\appendix
\section{Gel point of a mixed organosilane sol}

\subsection{Conventions and result}

A sol contains $n_i$ moles of precursor $i$, and each molecule of that precursor carries $f_i$ condensable groups. A condensable group is an alkoxy group on silicon or the silanol that hydrolysis makes of it; an organic group attached through a silicon--carbon bond is taken to be inert. Methyltrimethoxysilane, $\mathrm{CH_3Si(OCH_3)_3}$, thus has $f=3$. A condensation step consumes two groups and makes one siloxane bridge, called a bond. We call the residue of one precursor molecule a unit, a set of units connected by bonds a molecule, and an unconsumed group a free group. The water or alcohol released is not counted among the molecules.

The bond conversion $p$ is the fraction of all condensable groups that have been consumed. With mole fractions $x_i=n_i/\sum_j n_j$ and averages $\langle f^{\nu}\rangle=\sum_i x_i f_i^{\nu}$, a sol of $N$ units contains $N\langle f\rangle p/2$ bonds. The fraction of all groups that belong to precursor $i$, and the functionality averaged over groups, are
\begin{equation}
a_i=\frac{x_i f_i}{\langle f\rangle},\qquad
f_e=\sum_i a_i f_i=\frac{\langle f^2\rangle}{\langle f\rangle}
=\frac{\sum_i n_i f_i^2}{\sum_i n_i f_i}.
\label{eq:fe}
\end{equation}

The size of a molecule is its number of units. The weight-average size $X_w$ is the mean size of the molecule that contains a randomly chosen unit. We take the limit $N\to\infty$ at fixed composition and define the gel point $p_c$ as the conversion at which $X_w$ diverges. For random condensation without loops and $f_e>2$, the result to be derived is
\begin{equation}
p_c=\frac{1}{f_e-1}.
\label{eq:pc}
\end{equation}
Route A obtains it from the statistics of the bonds at a fixed conversion. Route B obtains it by integrating rate equations for the growth of the molecules. Neither route uses an equation of the other.

\subsection{Route A: a branching process}

The premises are the following.
\begin{itemize}
\item[(A1)] Each group has been consumed with probability $p$, independently of its precursor and of the state of the other groups.
\item[(A2)] The partner of a consumed group is drawn at random from all consumed groups.
\item[(A3)] The units within any fixed number of bonds of a randomly chosen unit form a tree.
\end{itemize}

\paragraph{Offspring of a unit.}
Choose a unit at random and call it the root. The units that lie $\ell$ bonds away from it form generation $\ell$. The root belongs to precursor $i$ with probability $x_i$, and by (A1) it then has $pf_i$ bonds on average. The mean population of the first generation is therefore $Z_1=p\langle f\rangle$.

A unit reached along a bond has a different distribution. By (A1) precursor $i$ holds the fraction $a_i$ of the consumed groups, so by (A2) the bond ends on precursor $i$ with probability $a_i$. One group of this unit is taken by the incoming bond. Each of the remaining $f_i-1$ groups carries an outgoing bond with probability $p$, and by (A3) each outgoing bond leads to a new unit. The number of these offspring is binomial for given $i$. Its generating function, the mean of $s$ raised to the number of offspring, is
\begin{equation}
g(s)=\sum_i a_i\,(1-p+ps)^{f_i-1},
\label{eq:g}
\end{equation}
with $g(1)=1$. The mean number of offspring is
\begin{equation}
m=g'(1)=p\sum_i a_i(f_i-1)=p\,(f_e-1).
\label{eq:m}
\end{equation}

\paragraph{Mean size.}
All units beyond the root have the same offspring distribution, so the mean populations obey $Z_{\ell+1}=mZ_\ell$ and $Z_\ell=p\langle f\rangle m^{\ell-1}$. The molecule consists of the root and all its generations. For $m<1$ the geometric series gives
\begin{equation}
X_w=1+\sum_{\ell=1}^{\infty}p\langle f\rangle m^{\ell-1}
=1+\frac{p\langle f\rangle}{1-p(f_e-1)},
\label{eq:XwA}
\end{equation}
and for $m\ge1$ the series diverges. The condition $m=1$ is Eq.~\eqref{eq:pc}. If $f_e\le2$, then $m<1$ for every $p<1$, and no gel point is reached before complete conversion.

\paragraph{Appearance of an infinite molecule.}
Let $u_\ell$ be the probability that the branch entered through a given bond has at most $\ell$ generations. The branch contains the unit at the end of that bond, so $u_0=0$. It has at most $\ell+1$ generations when each branch issuing from that unit has at most $\ell$. These branches are independent, and hence $u_{\ell+1}=g(u_\ell)$. Since $g$ is continuous and nondecreasing on $[0,1]$, the sequence is nondecreasing and cannot pass a fixed point of $g$. Its limit $u$, the probability that the branch is finite, is thus the smallest root in $[0,1]$ of
\begin{equation}
u=g(u).
\label{eq:u}
\end{equation}

For $f_e>2$ at least one precursor has $f_i\ge3$, so $g$ is strictly convex for $p>0$ and lies above its tangent at $s=1$. If $m\le1$, this gives
\begin{equation}
g(s)>1-m(1-s)\ge s\qquad(0\le s<1),
\end{equation}
and $u=1$: a branch is finite with probability one. If $m>1$, the difference $g(s)-s$ is negative just below $s=1$ and nonnegative at $s=0$, so Eq.~\eqref{eq:u} has a root $u<1$.

The root unit lies in a finite molecule when each of its groups is either free or bonded to a finite branch. The fraction of units in the gel is therefore
\begin{equation}
G=1-\sum_i x_i\,(1-p+pu)^{f_i}.
\label{eq:G}
\end{equation}
It vanishes for $p\le p_c$ and is positive for $p>p_c$. The divergence of $X_w$ and the appearance of an infinite molecule occur at the same conversion.

\subsection{Route B: moments of the coagulation equation}

The premises are now kinetic.
\begin{itemize}
\item[(B1)] At time $t=0$ the sol consists of unreacted precursors, and bonds do not break once formed.
\item[(B2)] The sol is well mixed in a volume $V$ and obeys the law of mass action. Each pair of free groups on different molecules reacts at the same rate $K/V$, where $K>0$ may depend on time.
\item[(B3)] Groups on the same molecule do not react with each other.
\item[(B4)] Before the gel point the moments of the molecular distribution are finite up to third order, so that the sums below may be rearranged.
\end{itemize}

\paragraph{Rate equation.}
Label a molecule by its size $k$ and its number $r$ of free groups, and let $Nc_{k,r}$ be the number of such molecules. Initially $c_{1,r}$ is the mole fraction of precursors with functionality $r$, and $c_{k,r}=0$ for $k>1$. Two molecules $(k,r)$ and $(k',r')$ offer $rr'$ pairs of groups, and their reaction yields the molecule $(k+k',r+r'-2)$. In the reduced time $\tau$, defined by $d\tau=K(N/V)\,dt$ and $\tau=0$ at $t=0$, the balance of gain and loss is the Smoluchowski equation
\begin{equation}
\frac{dc_{k,r}}{d\tau}
=\frac12\sum_{\substack{k'+k''=k\\ r'+r''-2=r}}r'r''c_{k',r'}c_{k'',r''}
-r\,c_{k,r}\sum_{k',r'}r'c_{k',r'}.
\label{eq:smol}
\end{equation}
The factor $1/2$ compensates for counting each pair of molecules twice. Multiply by a function $\phi(k,r)$, sum over $k$ and $r$, and symmetrise the loss term in the two reactants. This gives
\begin{equation}
\frac{d}{d\tau}\sum_{k,r}\phi\,c_{k,r}
=\frac12\sum_{k,r}\sum_{k',r'}rr'c_{k,r}c_{k',r'}\,\Delta\phi,
\label{eq:weak}
\end{equation}
where $\Delta\phi=\phi(k+k',r+r'-2)-\phi(k,r)-\phi(k',r')$ is the change of $\phi$ in one reaction. Define the moments $M_{\mu\nu}=\sum_{k,r}k^\mu r^\nu c_{k,r}$.

\paragraph{First moments.}
For $\phi=k$ we have $\Delta\phi=0$, so $M_{10}=1$ is conserved. A randomly chosen unit then lies in a molecule $(k,r)$ with probability $kc_{k,r}$, and $X_w=M_{20}$. For $\phi=r$ we have $\Delta\phi=-2$, so the number of free groups per unit obeys $dM_{01}/d\tau=-M_{01}^2$ with $M_{01}(0)=\langle f\rangle$. By the definition of conversion $M_{01}=\langle f\rangle(1-p)$, whence
\begin{equation}
M_{01}=\frac{\langle f\rangle}{1+\langle f\rangle\tau},\qquad
p=\frac{\langle f\rangle\tau}{1+\langle f\rangle\tau},\qquad
\frac{dp}{d\tau}=(1-p)M_{01}.
\label{eq:ptau}
\end{equation}
The conversion increases with $\tau$ and can replace it as the independent variable.

\paragraph{Second moments.}
For $\phi=r^2$, $kr$ and $k^2$ the changes $\Delta\phi$ are $2rr'-4r-4r'+4$, $kr'+k'r-2k-2k'$ and $2kk'$, respectively. In each case the double sum in Eq.~\eqref{eq:weak} factorises, and the equations close:
\begin{align}
\frac{dM_{02}}{d\tau}&=M_{02}^2-4M_{02}M_{01}+2M_{01}^2,\label{eq:M02}\\
\frac{dM_{11}}{d\tau}&=M_{11}\,(M_{02}-2M_{01}),\label{eq:M11}\\
\frac{dM_{20}}{d\tau}&=M_{11}^2.\label{eq:M20}
\end{align}
The initial values are $M_{02}=\langle f^2\rangle$, $M_{11}=\langle f\rangle$ and $M_{20}=1$.

Introduce $y=M_{02}/M_{01}$, the mean number of free groups on the molecule that carries a randomly chosen free group. Its initial value is $\langle f^2\rangle/\langle f\rangle=f_e$. The quotient rule and Eq.~\eqref{eq:M02} give $dy/d\tau=M_{01}(y^2-3y+2)$, and division by $dp/d\tau$ leaves
\begin{equation}
(1-p)\frac{dy}{dp}=(y-1)(y-2).
\label{eq:y}
\end{equation}
For $f_e>2$ the right-hand side is positive from the start and $y$ grows. Separation of variables, with $1/[(y-1)(y-2)]=1/(y-2)-1/(y-1)$, yields
\begin{equation}
\frac{y-2}{y-1}=\frac{f_e-2}{f_e-1}\,\frac{1}{1-p},
\qquad\text{or}\qquad
y=1+\frac{(f_e-1)(1-p)}{1-p(f_e-1)}.
\label{eq:ysol}
\end{equation}
Thus $y$ becomes infinite at $p=1/(f_e-1)$.

To show that the size diverges there too, introduce $z=M_{11}/M_{01}$, the mean size of the molecule that carries a randomly chosen free group. Equation~\eqref{eq:M11} gives $dz/d\tau=M_{01}z(y-1)$, and with Eq.~\eqref{eq:ysol} and $z=1$ at $p=0$,
\begin{equation}
\frac{d\ln z}{dp}=\frac{y-1}{1-p}=\frac{f_e-1}{1-p(f_e-1)},\qquad
z=\frac{1}{1-p(f_e-1)}.
\label{eq:z}
\end{equation}
Since $dp/d\tau=M_{01}^2/\langle f\rangle$, Eq.~\eqref{eq:M20} becomes $dM_{20}/dp=\langle f\rangle z^2$, and
\begin{equation}
X_w=1+\langle f\rangle\int_0^p\frac{dq}{[1-q(f_e-1)]^2}
=1+\frac{p\langle f\rangle}{1-p(f_e-1)}.
\label{eq:XwB}
\end{equation}
This diverges at the conversion of Eq.~\eqref{eq:pc}, and it agrees with Eq.~\eqref{eq:XwA} over the whole range $0\le p<p_c$. Inserting $p_c$ into Eq.~\eqref{eq:ptau} gives the reduced gel time
\begin{equation}
\tau_c=\frac{1}{\langle f\rangle(f_e-2)}=\frac{1}{\sum_i x_if_i(f_i-2)}.
\label{eq:tauc}
\end{equation}

\subsection{Methyltrimethoxysilane and its mixtures}

For pure methyltrimethoxysilane $\langle f\rangle=f_e=3$, and
\begin{equation}
p_c=\frac12,\qquad \tau_c=\frac13,\qquad X_w=\frac{1+p}{1-2p}.
\end{equation}
At the gel point there are $3/4$ siloxane bridges per silicon atom. Each bond in a loop-free sol lowers the number of molecules by one, so the number-average size is $X_n=1/(1-3p/2)$, which reaches 4 at the gel point. At $p=0.45$ the two averages are $X_n=3.08$ and $X_w=14.5$.

Above the gel point Eq.~\eqref{eq:u} reads $u=(1-p+pu)^2$, with roots $1$ and $[(1-p)/p]^2$. The second is the smaller for $p>1/2$, and Eq.~\eqref{eq:G} gives
\begin{equation}
G=1-\left(\frac{1-p}{p}\right)^3.
\end{equation}
At $p=0.6$ the gel holds a fraction 0.704 of the silicon atoms.

Now replace a mole fraction $x$ of the precursor by a model co-precursor of functionality $f'$ whose groups have the same reactivity. Equation~\eqref{eq:fe} gives
\begin{equation}
f_e=\frac{9(1-x)+xf'^2}{3(1-x)+xf'}=3+\frac{xf'(f'-3)}{\langle f\rangle}.
\end{equation}
The gel point therefore falls below $1/2$ for $f'>3$ and rises above it for $f'=1$ or $2$. Table~\ref{tab:mix} lists model mixtures with an assumed fraction $x=0.25$ and assumed values of $f'$. The condition $f_e>2$ is equivalent to $3(1-x)+xf'(f'-2)>0$. A difunctional additive leaves it satisfied for every $x<1$, whereas a monofunctional one prevents gelation before complete conversion when $x\ge3/4$.

The gel point $p_c=1/(f_e-1)$ is plotted against the mole fraction $x$ for $f'=1$, 2, 4 and 6, with the tabulated composition $x=0.25$ marked. All curves start from the value $1/2$ of the pure trifunctional precursor; those for $f'>3$ fall, most steeply at small $x$, and those for $f'<3$ rise. The monofunctional and difunctional additives delay gelation almost equally up to the marked composition, but beyond it the monofunctional curve climbs faster and reaches complete conversion at $x=3/4$.

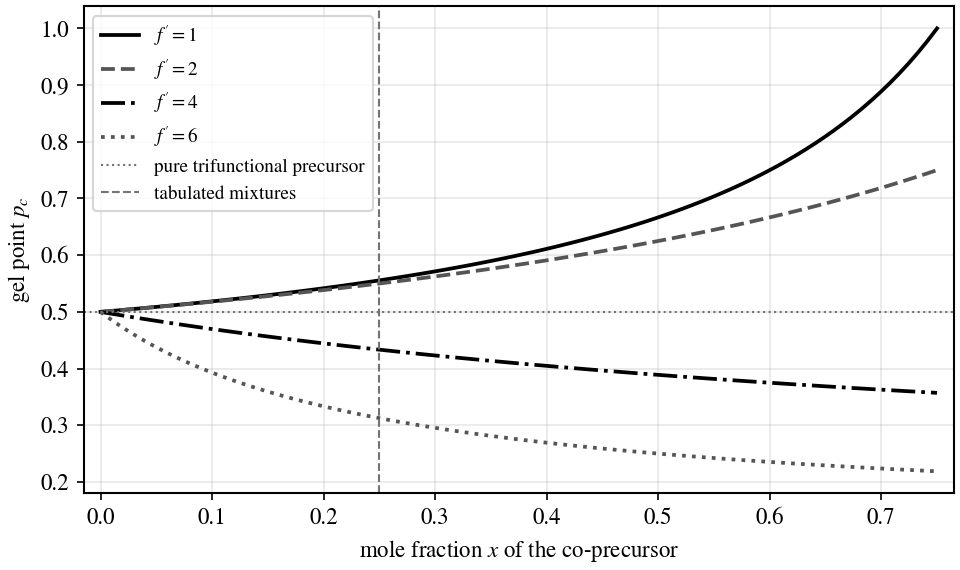

\begin{table}[ht]
\centering
\caption{Gel points of model mixtures of a trifunctional precursor with a mole fraction 0.25 of a co-precursor of functionality $f'$.}
\label{tab:mix}
\begin{tabular}{ccccc}
\hline
$f'$ & $\langle f\rangle$ & $f_e$ & $p_c$ & $\tau_c$\\
\hline
1 & 2.50 & 2.80 & 0.5556 & 0.500\\
2 & 2.75 & 2.82 & 0.5500 & 0.444\\
4 & 3.25 & 3.31 & 0.4333 & 0.235\\
6 & 3.75 & 4.20 & 0.3125 & 0.121\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

\paragraph{Route A.}
Premises (A1)--(A3) describe the state of the sol at one conversion. They contain no time and no rate law, so the derivation holds for any history, reversible or irreversible, that produces such a state. Premise (A3) concerns finite neighbourhoods of a unit and can be imposed on either side of $p_c$. Route A therefore yields the gel fraction, but no gel time.

The independence in (A1) cannot be dropped. Keep random pairing and (A3), but let each unit have $j$ bonds with an arbitrary probability $w_j$, independently of the other units. A bond ends on a unit with $j$ bonds with probability proportional to $jw_j$, and Eq.~\eqref{eq:m} is replaced by
\begin{equation}
m=\frac{\sum_j j(j-1)w_j}{\sum_j jw_j}.
\end{equation}
Suppose that trifunctional units take up bonds in strict sequence, none gaining a further bond while another has fewer. For $1/3\le p\le2/3$ we then have $w_1=2-3p$ and $w_2=3p-1$, so that $m=2(3p-1)/(3p)$. This reaches unity at $p=2/3$ instead of $1/2$. Without (A1), the composition does not fix the gel point.

\paragraph{Route B.}
Premises (B1)--(B3) describe a process. They prescribe the initial state and an irreversible rate law, and assume no distribution of bonds at later times. The rate per pair of groups must be the same for all precursors and all molecular sizes, since this makes the reaction rate proportional to $rr'$ and closes the moment equations. A time dependence of $K$ common to all pairs is absorbed in $\tau$; it changes the gel time and leaves $p_c$ unchanged. For constant $K$ and $V$ the gel time is $\tau_cV/(KN)$. Premise (B4) confines the derivation to $p<p_c$, so Route B locates the gel point as the end of the interval on which the second moments are finite, and yields no gel fraction.

\paragraph{Relation between the premises.}
Under (B1)--(B3) a free group reacts at the rate $M_{01}$ per unit of $\tau$, whatever the state of the other groups on its unit. By Eq.~\eqref{eq:ptau} it is still free at time $\tau$ with probability
\begin{equation}
\exp\left(-\int_0^\tau M_{01}\,d\tau'\right)=\frac{1}{1+\langle f\rangle\tau}=1-p,
\end{equation}
and when it reacts its partner is a randomly chosen free group. Below the gel point the kinetics of Route B is thus one of the histories that produce the state assumed in Route A.

Both routes exclude loops, through (A3) and (B3). The effect of relaxing (B3) can be calculated if pairs on the same molecule are given the same rate $K/V$ as all other pairs. There are $N(M_{02}-M_{01})/2$ such pairs among, to leading order in $1/N$, a total of $(NM_{01})^2/2$. A new bond then closes a loop with probability $(y-1)/(NM_{01})$. An increment $dp$ adds $N\langle f\rangle\,dp/2$ bonds, so at fixed $p<p_c$ and to the same order the mean number of loops in the whole sol is
\begin{equation}
L=\frac12\int_0^p\frac{y(q)-1}{1-q}\,dq=-\frac12\ln\left(1-\frac{p}{p_c}\right),
\end{equation}
where Eq.~\eqref{eq:z} has been used. For $f=3$ and $p=0.45$ this is $L=1.15$. Because $L$ is independent of $N$, the number of loops per unit vanishes as $N\to\infty$. Below the gel point, equal reactivity of all pairs of groups in an infinite, well-mixed sol therefore supplies the loop-free condition on which both derivations of Eq.~\eqref{eq:pc} rest.